The f-sum rule and the high-frequency moment expansion

1. Premises and the response function

A system has a time-independent Hamiltonian H with eigenstates |a⟩ and energies E_a; a sum over states includes an integral over any continuum. In the remote past its density operator is ρ₀ = Σ_a w_a |a⟩⟨a|. This is either canonical, w_a ∝ exp(−βE_a) with β = 1/(k_B T), or the projector on a nondegenerate ground state. In both cases states of equal energy have equal weights, and the weight does not increase with energy. Averages ⟨…⟩ are taken with ρ₀.

A classical force F(t), which vanishes in the remote past, couples to a Hermitian operator A with finite ⟨A²⟩, so that the Hamiltonian becomes H − F(t)A. The evolution is unitary, and we work to first order in F. Where commutators of unbounded operators are averaged, we assume that eigenstates of H may be inserted and that the resulting sums converge absolutely.

In the interaction picture A(t) = exp(iHt/ħ) A exp(−iHt/ħ), and the density operator obeys iħ dρ/dt = −F(t)[A(t), ρ]. Replacing ρ by ρ₀ on the right and integrating over t′ < t gives δρ(t) = (i/ħ) ∫ dt′ F(t′)[A(t′), ρ₀]. We multiply by A(t), take the trace, and use its cyclic property and the stationarity of ρ₀. The result is the Kubo formula,

δ⟨A⟩(t) = ∫₀^∞ dτ φ(τ) F(t − τ),   φ(τ) = (i/ħ) ⟨[A(τ), A]⟩.   (1)

A force proportional to exp(−izt), with Im z > 0, therefore produces δ⟨A⟩ = χ(z)F, where the susceptibility is

χ(z) = ∫₀^∞ dτ exp(izτ) φ(τ).   (2)

2. Spectral representation

Write A_ab = ⟨a|A|b⟩ and ω_ba = (E_b − E_a)/ħ. Inserting eigenstates in both terms of the commutator in (1), and exchanging the labels a and b in the second, gives

φ(τ) = (i/ħ) Σ_ab (w_a − w_b) |A_ab|² exp(−iω_ba τ).

For Im z > 0 the integral of exp[i(z − ω_ba)τ] over positive τ is i/(z − ω_ba). Hence

χ(z) = ∫ (dω/π) χ″(ω)/(ω − z),   (3)

χ″(ω) = (π/ħ) Σ_ab (w_a − w_b) |A_ab|² δ(ω − ω_ba).   (4)

Frequency integrals without limits run over the whole real axis. Since Im 1/(ω′ − ω − i0) = πδ(ω′ − ω), the real function χ″(ω) is Im χ(ω + i0).

Exchanging a and b in (4) shows that χ″ is odd. Moreover w_a − w_b is zero or has the sign of ω_ba, so ωχ″(ω) ≥ 0. In (3) we write 1/(ω − z) = (ω + z)/(ω² − z²). The part proportional to z has an odd integrand and drops out, leaving

χ(z) = ∫ (dω/π) ωχ″(ω)/(ω² − z²).   (5)

3. Moments as nested commutators

The moments of the spectrum are defined by

M_p = ∫ (dω/π) ω^p χ″(ω) = (1/ħ) Σ_ab (w_a − w_b) ω_ba^p |A_ab|²,   (6)

where pairs of equal energy, which carry no weight in (4), are omitted. For even p the terms cancel in pairs. For odd p every term is nonnegative, so M_p is a nonnegative number or +∞.

To remove the excitation energies from (6), define C₀ = A and C_(p+1) = [H, C_p]/ħ. Each commutation with H multiplies a matrix element by its transition frequency, so (C_p)_ba = ω_ba^p A_ba. Then

⟨[A, C_p]⟩ = Σ_ab w_a |A_ab|² (ω_ba^p − ω_ab^p) = Σ_ab (w_a − w_b) ω_ba^p |A_ab|²,

where the labels have again been exchanged in the second term. Comparison with (6) gives, for p ≥ 1,

M_p = ⟨[A, [H, [H, … [H, A] … ]]]⟩/ħ^(p+1),   (7)

with H appearing p times. In particular

M₁ = ⟨[A, [H, A]]⟩/ħ².   (8)

The time derivative Ȧ = (i/ħ)[H, A] is Hermitian and has |Ȧ_ab|² = ω_ba² |A_ab|². By (6), the third moment for A is therefore the first moment for Ȧ:

M₃ = ⟨[Ȧ, [H, Ȧ]]⟩/ħ².   (9)

Equations (7)–(9) express integrals over the whole absorption spectrum as equal-time averages in the unperturbed state.

4. The high-frequency expansion

For any integer L ≥ 1 the finite geometric series gives

1/(ω² − z²) = −Σ_(l=1…L) ω^(2l−2)/z^(2l) + ω^(2L)/[z^(2L)(ω² − z²)].

Suppose that the odd moments from M₁ to M_(2L−1) are finite. Substitution in (5) yields

χ(z) = −Σ_(l=1…L) M_(2l−1)/z^(2l) + R_L(z),   (10)

R_L(z) = z^(−2L) ∫ (dω/π) ω^(2L+1) χ″(ω)/(ω² − z²).   (11)

To bound the remainder, put z = |z| exp(iθ) with 0 < θ < π. For real ω, one of the two factors |ω − z| and |ω + z| is at least as large as both |ω| and |z|. The other is at least |z| sin θ, the distance of z from the real axis, and at least |ω| sin θ, the distance of ±ω from the line through 0 and z. Thus

|ω² − z²| ≥ max(ω², |z|²) sin θ.

The factor ω²/(ω² − z²) is accordingly bounded by 1/sin θ, and it tends to zero at each ω as |z| → ∞. In (11) it multiplies the integrable function ω^(2L−1) χ″. By dominated convergence, z^(2L) R_L → 0 along each ray in the upper half-plane. Equation (10) is thus an asymptotic expansion, valid through the last finite moment.

If M_(2L+1) is finite too, the same inequality gives

|R_L(z)| ≤ M_(2L+1)/(|z|^(2L+2) sin θ).   (12)

When the spectrum vanishes for |ω| > ω_max, we have M_(2L+1) ≤ ω_max^(2L) M₁. The remainder then tends to zero as L → ∞ for |z| > ω_max, and the infinite series converges to χ(z).

On the imaginary axis, z = iy with y > 0, the expansion reads χ(iy) = M₁/y² − M₃/y⁴ + …, and the integral in (11) is nonnegative. The remainder has the sign (−1)^L, so successive partial sums are alternately upper and lower bounds on χ(iy).

5. The static limit

At z = iy the integrand of (5) is ωχ″/(ω² + y²), which increases as y decreases. Monotone convergence gives

χ(0) ≡ lim_(y→0) χ(iy) = ∫ (dω/π) χ″(ω)/ω = M₋₁.   (13)

This is the response of the isolated system to a slowly applied force. To relate it to the isothermal susceptibility χ_T of a canonical state, expand exp[−β(H − FA)] to first order in F by Duhamel's formula and normalise the trace:

χ_T = Σ_ab w_a |A_ab|² ∫₀^β dλ exp[−λ(E_b − E_a)] − β⟨A⟩².

For E_a ≠ E_b, the integral multiplied by w_a is (w_a − w_b)/(E_b − E_a), and these terms add up to M₋₁. For E_a = E_b the integral is β. Hence

χ_T = M₋₁ + β (Σ_(E_a=E_b) w_a |A_ab|² − ⟨A⟩²),

and the two static susceptibilities agree when the bracket vanishes.

Three finite, nonzero moments confine χ on the whole positive imaginary axis. The function ωχ″/(πM₁) is a normalised probability density, and χ(iy)/M₁ is the mean of 1/(ω² + y²) with respect to it. This quantity is convex as a function of ω², whose mean is M₃/M₁. It is concave as a function of 1/ω², whose mean is M₋₁/M₁. Jensen's inequality, applied to each form, gives

M₁/(y² + M₃/M₁) ≤ χ(iy) ≤ M₁/(y² + M₁/M₋₁).   (14)

6. The f-sum rule

Now take N nonrelativistic electrons of mass m and charge −e, bound or confined to a finite sample, with

H = −(1/2)(ħ²/m) Σ_j ∇_j² + Σ_j v(r_j) + Σ_(j<j′) U(r_j − r_j′).

The external potential v and the interaction U depend on positions and contain no momenta. We use SI units. Let F be a uniform applied electric field along x. Then A is the dipole moment −eX, with X = Σ_j x_j, and χ is the polarizability.

Both potentials commute with X. The kinetic energy gives [H, x_j] = −(ħ²/m) ∂/∂x_j. With the total momentum P = −iħ Σ_j ∂/∂x_j, for which [X, P] = iħN, we obtain

[H, X] = −iħP/m,   [X, [H, X]] = Nħ²/m.

The double commutator is a number, so its average does not depend on the state. Equation (8) becomes the f-sum rule,

M₁ = Ne²/m,   (15)

independent of v, U and the temperature. By (10), the leading high-frequency term is χ(z) ≈ −Ne²/(mz²).

For a sample of volume Ω, the volume-averaged current density is (1/Ω) d⟨A⟩/dt. Define the conductivity σ as its ratio to the applied field. Then σ(z) = −izχ(z)/Ω, and on the real axis Re σ(ω) = ωχ″(ω)/Ω. This function is even, so its integral over positive frequencies is (π/2) M₁/Ω. With n_e = N/Ω,

∫₀^∞ Re σ(ω) dω = (π/2) n_e e²/m.   (16)

For a system in its ground state |0⟩, define the oscillator strength of the transition to |b⟩ as f_b = (2/ħ) mω_b0 |X_b0|². The pairs (0, b) and (b, 0) contribute equally to (5), and to (6) for odd p, so

χ(z) = (e²/m) Σ_b f_b/(ω_b0² − z²),   M_p = (e²/m) Σ_b f_b ω_b0^(p−1).   (17)

Equation (15) then takes the form of the Thomas–Reiche–Kuhn sum rule,

Σ_b f_b = N.   (18)

The next moment follows from (9) with Ȧ = −eP/m. The kinetic energy commutes with P. So does the interaction, which is unchanged when all electrons are shifted together. Therefore [H, P] = iħ Σ_j ∂v(r_j)/∂x_j and [P, [H, P]] = ħ² Σ_j ∂²v(r_j)/∂x_j². In terms of the electron density ν(r),

M₃ = (e²/m²) ∫ d³r ν(r) ∂²v/∂x².

For a fixed point nucleus of charge Ze, Poisson's equation gives ∇²v = Ze² δ(r)/ε₀. If the density is spherical, ∂²v/∂x² may be replaced by ∇²v/3, and

M₃ = Ze⁴ ν(0)/(3ε₀m²).   (19)

7. Illustration: the hydrogen atom and H⁻

We use atomic units, ħ = m = e = 4πε₀ = 1, with the nucleus fixed. Energies are in hartrees (27.21 eV), and polarizabilities are in units of 4πε₀a₀³, where a₀ is the Bohr radius.

The hydrogen ground state is ψ₀ = exp(−r)/√π, with E₀ = −1/2 and ν(0) = 1/π. Equations (15) and (19) give M₁ = 1 and M₃ = (4π/3)ν(0) = 4/3. For the static moment, differentiation shows that ψ₁ = x(1 + r/2)ψ₀ solves (H − E₀)ψ₁ = xψ₀. Expanding ψ₁ in eigenstates and using ⟨r²⟩ = 3 and ⟨r³⟩ = 15/2 gives

M₋₁ = 2⟨ψ₀|x|ψ₁⟩ = (2/3)(⟨r²⟩ + ⟨r³⟩/2) = 9/2.

These three values can be compared with sums over the spectrum. The operator x connects the ground state to p states, with angular matrix element 1/√3. The normalised Coulomb radial functions of the bound p states, n ≥ 2, are

g_n(r) = K_n r exp(−r/n) ₁F₁(2 − n; 4; 2r/n),   K_n² = 4(1 − 1/n²)/(9n³),

where ₁F₁ is the confluent hypergeometric function. Its Laplace transform, for Re s > 0 and Re(s − 2/n) > 0, is

∫₀^∞ dr r³ exp(−sr) ₁F₁(2 − n; 4; 2r/n) = 6 s^(−n−2) (s − 2/n)^(n−2).

Applying −d/ds and setting s = 1 + 1/n gives the radial dipole integral with the ground-state radial function 2 exp(−r):

∫₀^∞ dr 2r³ exp(−r) g_n(r) = 24 K_n (1 − 1/n²)^(−3) [(n − 1)/(n + 1)]^n.

The oscillator strength is 2ω_n/3 times the square of this integral, with ω_n = (1 − 1/n²)/2. Thus

f_n = [16/(3n³ω_n⁴)] [(n − 1)/(n + 1)]^(2n).   (20)

For a continuum state of wave number k, the transition frequency is ω = (1 + k²)/2 and 1/n is replaced by ik. The last factor of (20) becomes exp[−(4/k) arctan k]. Coulomb waves normalised per unit energy have K² = (4/9)(1 + k²)/[1 − exp(−2π/k)] in place of K_n², so

df/dω = [16/(3ω⁴)] exp[−(4/k) arctan k]/[1 − exp(−2π/k)].   (21)

Summing (20) and integrating (21) with the weights in (17) gives:

Contribution      M₋₁       M₁        M₃
Lines             3.6633    0.5650    0.0902
Continuum         0.8367    0.4350    1.2431
Total             4.5000    1.0000    1.3333

The totals reproduce 9/2, 1 and 4/3. The continuum supplies 18.6 percent of the static polarizability, 43.5 percent of the f-sum and 93.2 percent of M₃.

At large k, (21) behaves as df/dω ≈ [8√2/(3π)] ω^(−7/2). The integrand of M₅ then grows as √ω, so M₅ is infinite and (10) stops at L = 2. The remainder (11) is R₂(iy) = y^(−4) Σ_b f_b ω_b0⁴/(ω_b0² + y²). Any bounded range of frequencies contributes a term of order y^(−6) to it. The tail contributes through ∫₀^∞ dω √ω/(ω² + y²) = π/√(2y), so that as y → ∞

χ(iy) = 1/y² − 4/(3y⁴) + (8/3) y^(−9/2) + o(y^(−9/2)).

At finite y, (14) places y²χ(iy) between y²/(y² + 4/3) and y²/(y² + 2/9). The table compares these bounds, and the two-term expansion, with the value computed from (17), (20) and (21).

The two-term expansion falls away from the computed y²χ(iy) of ground-state hydrogen as y decreases, and turns negative below y = 1.15, while the two bounds continue to enclose the computed curve. Toward large y in the plot, the expansion merges with the lower bound, and all four curves approach the f-sum value M₁ = 1 from below.

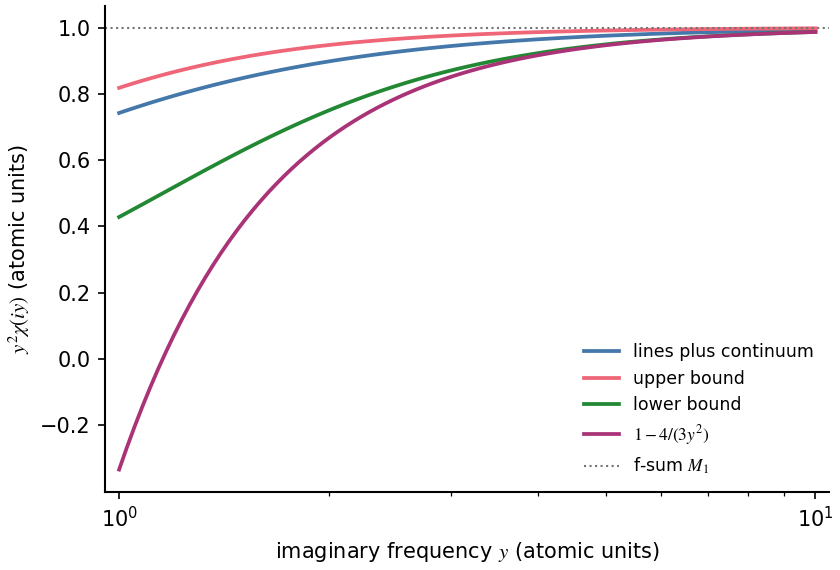

y     1 − 4/(3y²)    Lower bound    y²χ(iy)    Upper bound
2     0.6667         0.7500         0.8979     0.9474
5     0.9467         0.9494         0.9754     0.9912
10    0.9867         0.9868         0.9924     0.9978

For H⁻, equation (18) gives Σ f_b = 2 with the electron repulsion fully included. To distribute this strength over frequency, we take a model of two independent, distinguishable electrons. The inner one has the hydrogen Hamiltonian. The outer one is bound by a well of zero range, with an assumed binding energy κ²/2 of 0.75 eV, so that κ = 0.235. The ground state is a product and X excites one electron at a time, so the two spectra add.

The outer electron has the normalised wave function √(κ/2π) exp(−κr)/r, with Fourier transform √(8πκ)/(k² + κ²). A well of zero range acts on s waves and leaves p waves free, so plane waves serve as final states, with ω = (k² + κ²)/2. Since x acts on the transform as i∂/∂k_x, the squared matrix element is 8πκ (2k_x)²/(k² + κ²)⁴. Multiplying by 2ω d³k/(2π)³ and integrating over directions gives

df = [16κ/(3π)] k⁴ dk/(k² + κ²)³ = [16/(3π)] sin⁴γ dγ,

where k = κ tan γ and ω = κ²/(2cos²γ). Between 0 and π/2 the integral of sin⁴γ is 3π/16, and that of sin⁴γ cos⁴γ is 1/16 of this. The outer electron therefore contributes 1 to M₁ and 1/(4κ⁴) to M₋₁. Its M₃ contains the divergent integral of tan⁴γ, so the model's expansion (10) stops at L = 1.

The Thomas–Reiche–Kuhn sum of the model consists of 0.565 from the inner electron's lines, 0.435 from its continuum and 1.000 from detachment of the outer electron, for a total of 2.000. A strength of 0.556 lies below the first hydrogen line at ω = 3/8, or 10.2 eV. The model's static polarizability is 9/2 + 1/(4κ⁴) = 86.8. Because M₋₁ weights each strength by 1/ω², the outer electron, which carries half of the f-sum, supplies 94.8 percent of this value.